Suppose you want the s levels from $n=15$ upwards to within 2 GHz, using a single phase shift $\delta$. At which free-electron energy should you compute it? The system here is a model ion core with a screened nucleus, no particular atom. Each prediction puts $\delta/\pi$ in place of the quantum defect.

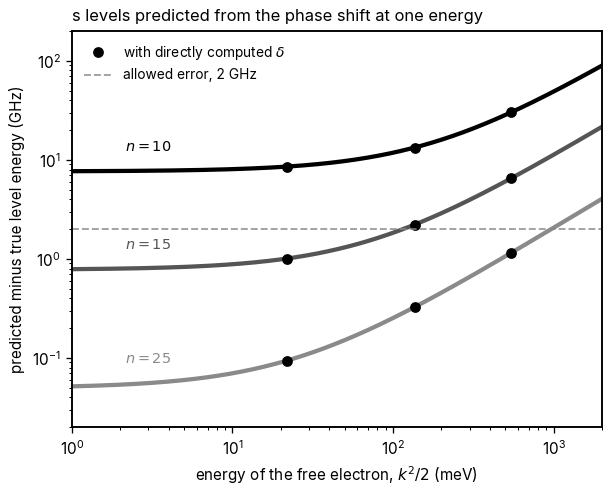

**1. Start at the left edge.** The flat part is the error that remains however slow the electron. For $n=10$ it lies above the dashed line, so no energy on the axis will do.

**2. Find where a curve has doubled.** For $n=10$ this happens near 180 meV, which is the level's own binding energy (183 meV). Near threshold $\delta/\pi$ continues the quantum defect almost linearly in energy, so the error grows with the distance from the level, $k^2/2+|E_n|$. Going far below the binding energy therefore gains little.

**3. Let the strictest level decide.** That is $n=15$: its crossing with the dashed line sets your upper limit. Of the three computed energies, only one keeps its dot below the line. Choose that one; $n=25$ then passes easily.

**4. If the flat part is too high, change the method.** For $n=10$, compute $\delta$ at two low energies and extrapolate $\delta/\pi$ linearly through zero to $-183$ meV.